# Which stress does X-ray diffraction report in a film with a gradient?

My TiN coating is 2 µm thick, and its growth stress varies linearly with depth. Does diffraction give the thickness average or the surface stress, and where is the crossover?

## Answer

**Premises.** Let the stress be $s(z)=s_0+gz$, tension positive, at depth $0\le z\le t$. Assume kinematic diffraction without refraction, a flat film with uniform texture, elasticity and attenuation coefficient $\mu$, and a peak shift proportional to the local stress. The peak centroid then measures the intensity-weighted stress.

For Bragg angle $\theta$, incidence angle $\alpha$ and exit angle $2\theta-\alpha$, both measured from the surface, the weight is $e^{-z/T}$ with

$$\frac1T=\mu\left[\frac1{\sin\alpha}+\frac1{\sin(2\theta-\alpha)}\right].$$

At fixed $T$, integration by parts gives

$$\langle s\rangle=s_0+g\bar z,\qquad \bar z=\frac{\int_0^t z e^{-z/T}dz}{\int_0^t e^{-z/T}dz}=T-\frac{t}{e^{t/T}-1}.$$

**Dimensional analysis.** Five quantities ($\langle s\rangle,s_0,g,t,T$) and two dimensions leave three groups. With $u=t/T$ and $\gamma=gt/s_0$, for $s_0\ne0$,

$$\frac{\langle s\rangle}{s_0}=1+\gamma f(u),\qquad f=\frac{\bar z}{t}=\frac1u-\frac1{e^u-1}.$$

The derivative $f'$ is minus the weighted variance of $z/t$, so $f$ decreases monotonically.

**Thin film, $u\ll1$.** Inserting $u/(e^u-1)=1-u/2+u^2/12-u^4/720+\dots$ gives

$$\langle s\rangle=s_0+\frac{gt}{2}-gt\left(\frac{u}{12}-\frac{u^3}{720}+\dots\right).$$

You measure the thickness average, with leading bias $-gt^2/(12T)$.

**Thick film, $u\gg1$.** The geometric series in $e^{-u}$ gives

$$\langle s\rangle=s_0+gT-gt\left(e^{-u}+e^{-2u}+\dots\right).$$

You measure the stress at depth $T$, which approaches the surface stress as $T\to0$.

**Crossover in $u$.** The asymptotes $\bar z=t/2$ and $\bar z=T$ meet at $u=2$, where the true depth is 0.687 times either. Solving $2f=1-\delta$ and $uf=1-\delta$ for $\delta$ = 5% shows that $\bar z$ lies within that fraction of the thin asymptote for $u$ below 0.30, and of the thick one for $u$ above 4.5.

Compared with its asymptotes $1/2$ (thin film) and $1/u$ (thick film), the exact depth $\bar z/t=f(u)$ is always smaller, as the logarithmic plot shows. Its relative departure from the nearer asymptote is largest at the corner $u=2$ and fades on either side. The curve depends on neither $s_0$ nor $g$, so it holds for any linear stress profile.

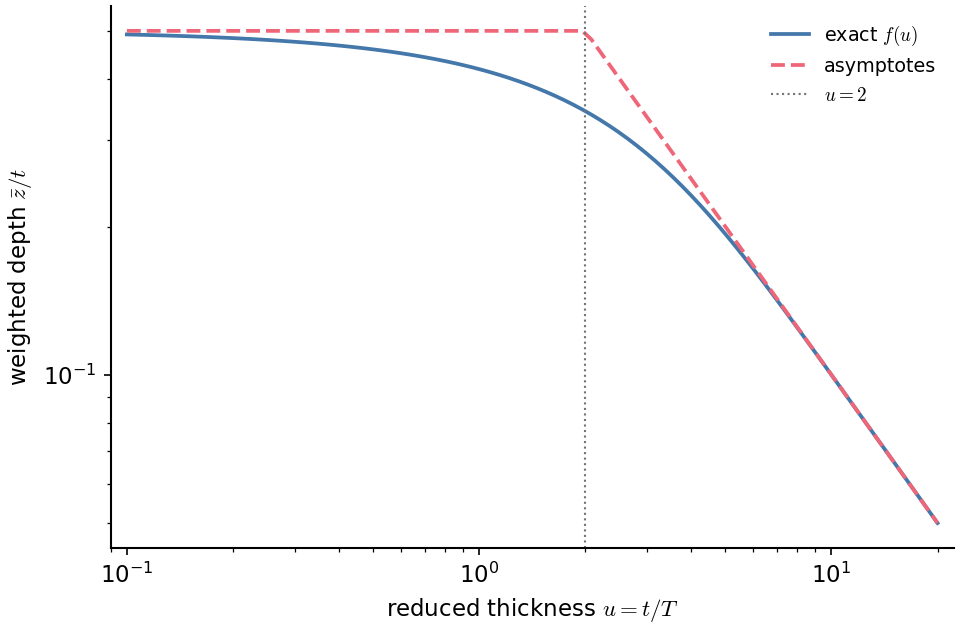

**Crossover in $\gamma$.** For $|\gamma|f\ll1$ the reading is $s_0$, with relative correction $\gamma f$. For $|\gamma|f\gg1$ it is $g\bar z$, with relative correction $1/(\gamma f)$. The boundary $|\gamma|=1/f$ tends to 2 in thin films and grows as $u$ in thick ones.

**Angle.** At small incidence,

$$T=\frac{\alpha}{\mu}\left[1-\frac{\alpha}{\sin2\theta}+O(\alpha^2)\right],$$

with $\alpha$ in radians. Because $1/\sin\alpha$ is convex, $T$ peaks at $\alpha=\theta$, where $T=\sin\theta/(2\mu)$.

**Your coating.** Take a model with assumed values $\mu$ = 0.08 µm⁻¹, $2\theta$ = 40°, $s_0$ = −2 GPa and $g$ = −1 GPa/µm. Then $\gamma$ = 1.0, and the thickness average is −3 GPa.

| $\alpha$ (°) | $u$ | $T$ (µm) | $\bar z$ (µm) | $\langle s\rangle$ (GPa) |
|---|---|---|---|---|
| 20.0 (symmetric) | 0.936 | 2.14 | 0.846 | −2.85 |
| 5.3 (crossover) | 2 | 1 | 0.687 | −2.69 |
| 1.0 | 9.42 | 0.212 | 0.212 | −2.21 |

The last row meets the thick-film criterion. No incidence angle meets the thin-film criterion: even the symmetric reading differs from the average by 0.154 GPa.

For a (001)-textured cubic film under equibiaxial stress, the strain along the normal is

$$\varepsilon_\perp=-\frac{2C_{12}\,s}{(C_{11}-C_{12})(C_{11}+2C_{12})}.$$

With the compiled TiN values $C_{11}$ = 625 GPa and $C_{12}$ = 165 GPa (Wang et al. 2016), the model's symmetric reading of this strain is offset from its thickness average by −1.2 × 10⁻⁴.